# Metal spikes to the electron gas: how slow is "slowly"?

**The statement under comment.** In an InAlN/GaN contact, $N$ spikes per area connect the metal to the electron gas, whose sheet resistance under the metal is $R_{sk}$. Each spike has radius $a$ and a circular cell of radius $b=1/\sqrt{\pi N}$. If $b\gg a$ and the potential varies slowly between cells,

$$\rho_c=\frac{R_{sk}}{2\pi N}\,\Lambda,\qquad \Lambda=\ln\frac ba-\frac34 .$$

These comments drop the second condition and keep the first. The metal and the spikes are at zero potential, and the barrier between spikes carries no current.

**Comment 1: the condition is in doubt from the start.** A contact with resistivity $\rho_c$ has the transfer length $L_T=\sqrt{\rho_c/R_{sk}}$. Inserting the formula gives

$$\frac{L_T}{b}=\sqrt{\frac{\Lambda}{2}} .$$

The spacing cancels except inside the logarithm, so a denser array with the same $b/a$ does not make the variation slower. With $R_{sk}=$ 220 Ω per square, $N=$ 5 × 10⁸ cm⁻² and an assumed spike radius of 10 nm, $b$ is 252 nm and $L_T$ is 281 nm. From one row of a square array to the next, the potential envelope falls to 0.203 of its value. A correction has to be calculated.

**Comment 2: what $\rho_c$ means without the condition.** Put the spikes on a square lattice of cell area $A=1/N=\pi b^2$ and let the potential decay along a lattice axis $x$:

$$V(\mathbf r)=e^{-\kappa x}p(\mathbf r),\qquad p \text{ periodic}.$$

The spike at $\mathbf r_j$ draws the current $I_0e^{-\kappa x_j}$ from the gas. For $b\gg a$ it acts as a point sink, and current conservation reads

$$\nabla^2V=R_{sk}I_0\sum_j e^{-\kappa x_j}\,\delta(\mathbf r-\mathbf r_j).$$

With reciprocal lattice vectors $\mathbf G$, the Fourier coefficients of $p$ are

$$p_{\mathbf G}=\frac{R_{sk}I_0}{A}\,\frac{1}{\kappa^2-2i\kappa G_x-G^2}.$$

The term $\mathbf G=0$ is the cell mean of $p$, that is, the amplitude of the envelope. Dividing it by the current density amplitude $I_0/A$ gives

$$\rho_{\rm eff}=\frac{R_{sk}}{\kappa^2}.$$

The same $\rho_{\rm eff}$ therefore describes both the decay length and the ratio of mean potential to current density. No slow variation was needed for this. It is a property of this decaying mode.

**Comment 3: where the condition enters.** The decay constant follows from zero potential on the spike rim, averaged over the rim. Terms that vanish as $a/b\to0$ are dropped. The linear terms in $\kappa$ cancel between $\mathbf G$ and $-\mathbf G$. At second order, exchanging $x$ and $y$ replaces $G_x^2$ by $G^2/2$ in the sum, so that

$$\frac{1}{\kappa^2-2i\kappa G_x-G^2}\;\to\;-\frac1{G^2}+\frac{\kappa^2-2\kappa^2}{-G^4}
=-\frac1{G^2}+\frac{\kappa^2}{G^4}.$$

The rim condition becomes

$$\frac1{\kappa^2}=S_2-\kappa^2S_4,\qquad
S_2=\sum_{\mathbf G\ne0}\frac{\langle e^{i\mathbf G\cdot\mathbf r}\rangle_{r=a}}{G^2},\qquad
S_4=\sum_{\mathbf G\ne0}\frac1{G^4}.$$

Slow variation means keeping $S_2$ and deleting $\kappa^2S_4$. This is the step at which the condition is used.

**Comment 4: both sums from one cell function.** Define

$$g(\mathbf r)=\frac1A\sum_{\mathbf G\ne0}\frac{e^{i\mathbf G\cdot\mathbf r}}{G^2}.$$

It has zero mean and satisfies $\nabla^2g=1/A$ away from the spike, with a unit logarithmic source at the spike. By its definition $S_2=A\langle g\rangle_{r=a}$, and by Parseval's theorem $S_4=A\int_{\rm cell}g^2\,d^2r$.

Now replace the square cell by the disk of equal area, with zero radial slope at $r=b$:

$$g(r)=\frac1{2\pi}\left[\ln\frac br+\frac{r^2}{2b^2}-\frac34\right].$$

The constant $-3/4$ is fixed by the zero mean. At the rim, for $a\ll b$, this gives $S_2=b^2\Lambda/2$, and $R_{sk}S_2$ is the original $\rho_c$.

For $S_4$ set $u=r^2/b^2$. The bracket becomes $f=-\tfrac12\ln u+\tfrac u2-\tfrac34$, and

$$\int_0^1f^2\,du=\frac12+\frac1{12}+\frac9{16}+\frac18-\frac34-\frac38=\frac7{48}.$$

Hence

$$S_4=\frac{A\,\pi b^2}{4\pi^2}\,\frac7{48}=\frac{7}{192}\,b^4 .$$

The disk value of $S_4/b^4$ is 0.0365; the sum over the square lattice gives 0.0382.

**Comment 5: the first correction.** Write $\rho_{\rm eff}=R_{sk}\,y/(2\pi N)$, so that $y=2/(\kappa^2b^2)$. The rim condition turns into

$$y=\Lambda-\frac{7}{48\,y}.$$

Replacing $y$ by $\Lambda$ in the last term gives the first correction for large $\Lambda$:

$$\boxed{\;\rho_{\rm eff}=\frac{R_{sk}}{2\pi N}\left[\Lambda-\frac{7}{48\,\Lambda}\right]\;}$$

The sign is negative because $S_4$ is a sum of positive terms. The relative change is $-7/(48\Lambda^2)$. It depends on $b/a$ alone; $R_{sk}$ cancels.

**Comment 6: its size in the InAlN/GaN contact.** For the assumed radius of 10 nm, $\Lambda$ is 2.48. The uncorrected resistivity is 1.74 × 10⁻⁷ Ω cm², and the corrected one is 1.69 × 10⁻⁷ Ω cm². The reduction is 2.37 %.

The radius is a model parameter, so its influence belongs beside the result:

| Assumed $a$ (nm) | $\Lambda$ | Reduction of $\rho_c$ (%) |
|---|---|---|
| 5 | 3.17 | 1.45 |
| 10 | 2.48 | 2.37 |
| 20 | 1.78 | 4.58 |

The reduction is this small although $L_T$ is close to $b$. Two steps explain it: the linear term in $\kappa$ cancels, and the second-order term carries the small factor $7/48$, which is the mean square of $f$ over the cell.

**Comment 7: a check without expansion in $\kappa$.** Since $L_T$ is close to $b$, the truncated series needs a test. Let $d=1/\sqrt N$ and $q=\kappa d$, and measure $V$ in units of $R_{sk}I_0$. Treat the sinks as columns at $x=nd$ and expand in $\cos(2\pi my/d)$.

- For $m=0$ the potential is linear between columns. Its slope jumps by $1/d$ at $x=0$, which gives the value $1/[4\sinh^2(q/2)]$ there.
- For $m\ge1$ column $n$ contributes $-e^{-qn-2\pi m|n|}/(2\pi m)$ at $x=0$, and the sum over $n$ is geometric for $q<2\pi$.
- The harmonics of the column $n=0$ add up to $\ln(2\pi r/d)/(2\pi)$ near the spike.

The rim condition is then

$$\frac{1}{4\sinh^2(q/2)}+\frac1{2\pi}\ln\frac{2\pi a}{d}
-\sum_{m\ge1}\frac1{2\pi m}\left[\frac{\sinh2\pi m}{\cosh2\pi m-\cosh q}-1\right]=0 .$$

Its root gives $y=2\pi/q^2=$ 2.435, against 2.419 from the boxed formula. The slow-variation limit of this same lattice condition is $y=$ 2.490. Dropping the condition thus lowers $y$ by 0.0552 on the square lattice, and the boxed correction is 0.0588. The two shifts agree to within a tenth, so the first correction accounts for most of the effect at this spike radius.

The two curves nearly coincide for thin spikes and separate as the radius grows, with the boxed correction giving the larger reduction. They show the relative reduction of $\rho_c$ against the assumed spike radius at a fixed density of 5 × 10⁸ cm⁻², once from the boxed formula and once from the lattice condition, each relative to its own slow-variation limit.

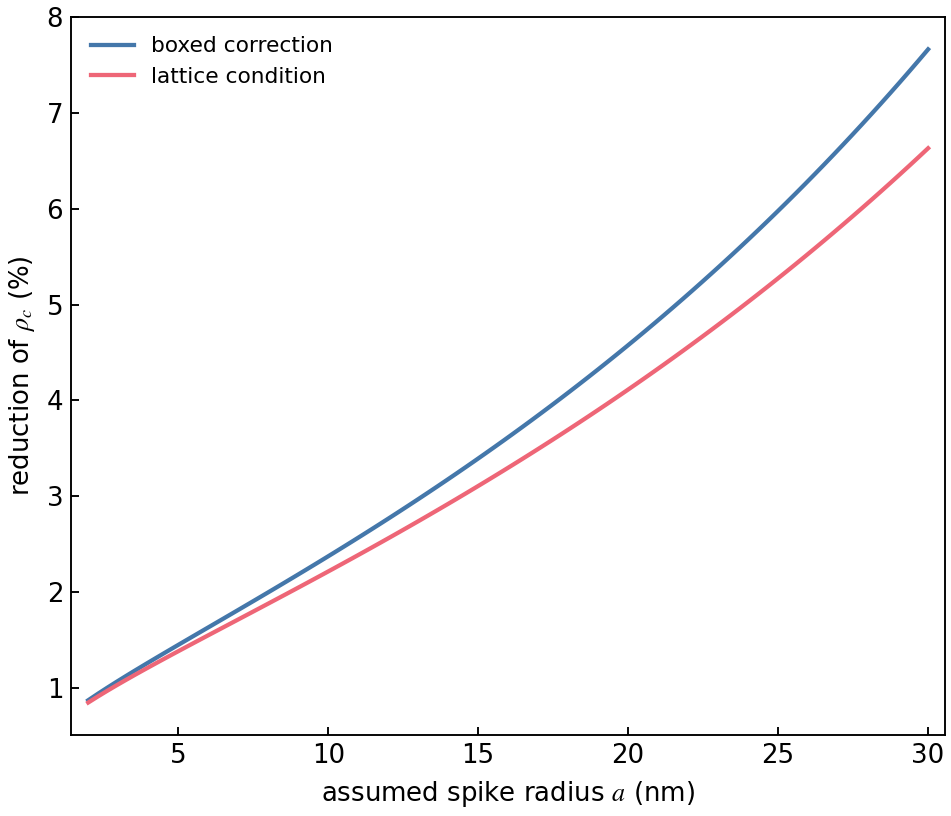

